# Area scaling of oxide lifetime: a slope from the wrong thickness

**Model system.** SiO₂ gate oxide on 4H-SiC, scaled from test pad to full die. Pad and die share thickness, field and temperature. All data are assigned exercise values.

- $F(t)$: fraction failed by time $t$.
- Weibull law: $-\ln(1-F)=(t/\eta)^b$, with slope $b$ and scale $\eta$.
- Areas: pad $A_1$ = 0.01 mm², die $A_2$ = 10 mm².
- Thick oxide, 50 nm: pad slope $b_{\text{thick}}$ = 5.
- Thin oxide, 30 nm, used in the die: pad scale $\eta_1$ = 10000 s; 10 % of pads failed by $t_r$ = 4720 s.

## Wrong attempt (wrong slope, wrong answer)

1. The first conducting column through the oxide kills the device, so $\eta_2=\eta_1(A_1/A_2)^{1/b}$.
2. The oxide is SiO₂ in both cases, so $b=b_{\text{thick}}$.
3. Die scale: $\eta_2$ = 2510 s. **Wrong.**

## Symptom

Step 2 also fixes the thin-pad distribution. It puts 10 % failed at

$$t=\eta_1\,[-\ln(1-F)]^{1/b_{\text{thick}}},$$

which is 6380 s. The reading is 4720 s, which is earlier.

## Faulty line

Step 2. The area law needs the slope of the oxide being scaled. The derivation below shows that $b$ depends on thickness.

## Mended derivation

**Premises.** The oxide consists of identical, independent columns, each a stack of $n=d/a$ cells ($d$ thickness, $a$ cell height). Cells turn defective independently, with probability $p=(t/\tau)^m$ by time $t<\tau$. A column conducts when all its cells are defective. The first conducting column kills the device. Both thicknesses share $a$ and $m$.

1. One column has failed with probability $p^n$. With $N\propto A$ columns,
$$1-F=(1-p^n)^N .$$

2. At equal $t$ and $d$, two areas therefore obey
$$1-F_2=(1-F_1)^{A_2/A_1}.$$

3. Take logarithms twice:
$$\ln[-\ln(1-F_2)]=\ln[-\ln(1-F_1)]+\ln\frac{A_2}{A_1}.$$
The plot shifts vertically by $\ln(A_2/A_1)$, here 6.91.

4. Let $N\to\infty$ at fixed $x=Np^n$. Then $(1-x/N)^N\to e^{-x}$, so
$$-\ln(1-F)=N\left(\frac{t}{\tau}\right)^{nm},\qquad b=nm=\frac{m\,d}{a},\qquad \eta=\tau N^{-1/b}.$$

5. At equal thickness $b$ is shared, and $N\propto A$ gives
$$\eta_2=\eta_1\left(\frac{A_1}{A_2}\right)^{1/b}.$$

6. Between thicknesses $b\propto d$:
$$b_{\text{thin}}=b_{\text{thick}}\,\frac{d_{\text{thin}}}{d_{\text{thick}}},$$
which is 3. The thin-pad data give
$$b=\frac{\ln[-\ln(1-F(t_r))]}{\ln(t_r/\eta_1)},$$
which is 3.00, in agreement within 1 %.

7. Die scale with $b_{\text{thin}}$: $\eta_2$ = **1000 s**.

## Size of the error

$$\frac{\eta_2^{\text{wrong}}}{\eta_2}=\left(\frac{A_2}{A_1}\right)^{1/b_{\text{thin}}-1/b_{\text{thick}}}$$

The factor is 2.51. Since $A_2>A_1$ and $b_{\text{thin}}<b_{\text{thick}}$, the wrong slope overstates the die lifetime.

For the time $t_q$ at which a fraction $q$ of dies has failed, $t_q=\eta_2[-\ln(1-q)]^{1/b}$, so

$$\frac{t_q^{\text{wrong}}}{t_q}=\left[\frac{A_2/A_1}{-\ln(1-q)}\right]^{1/b_{\text{thin}}-1/b_{\text{thick}}}.$$

At $q$ = 0.01 % the factor is 8.58: the same slip costs more at the early-failure end.

The plot below shows $t_q$ against $q$ for the 10 mm² die with 30 nm oxide, computed with each slope from the same pad scale $\eta_1$ = 10000 s. The wrong slope gives the longer time throughout, and the gap between the curves widens toward small $q$, reaching the factor 8.58 at the left edge.

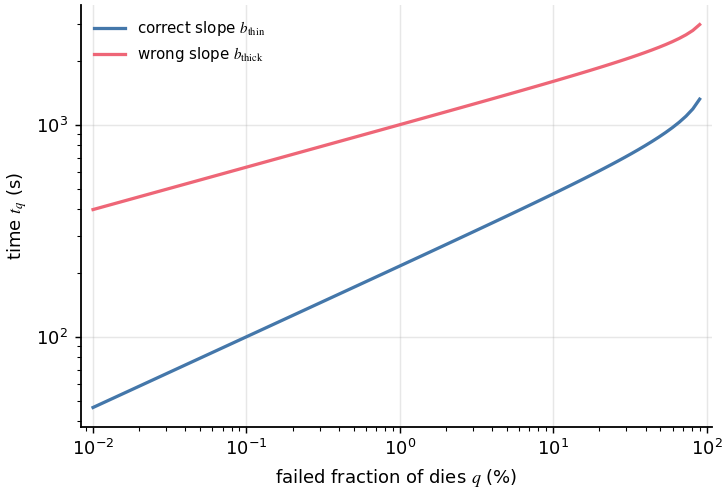

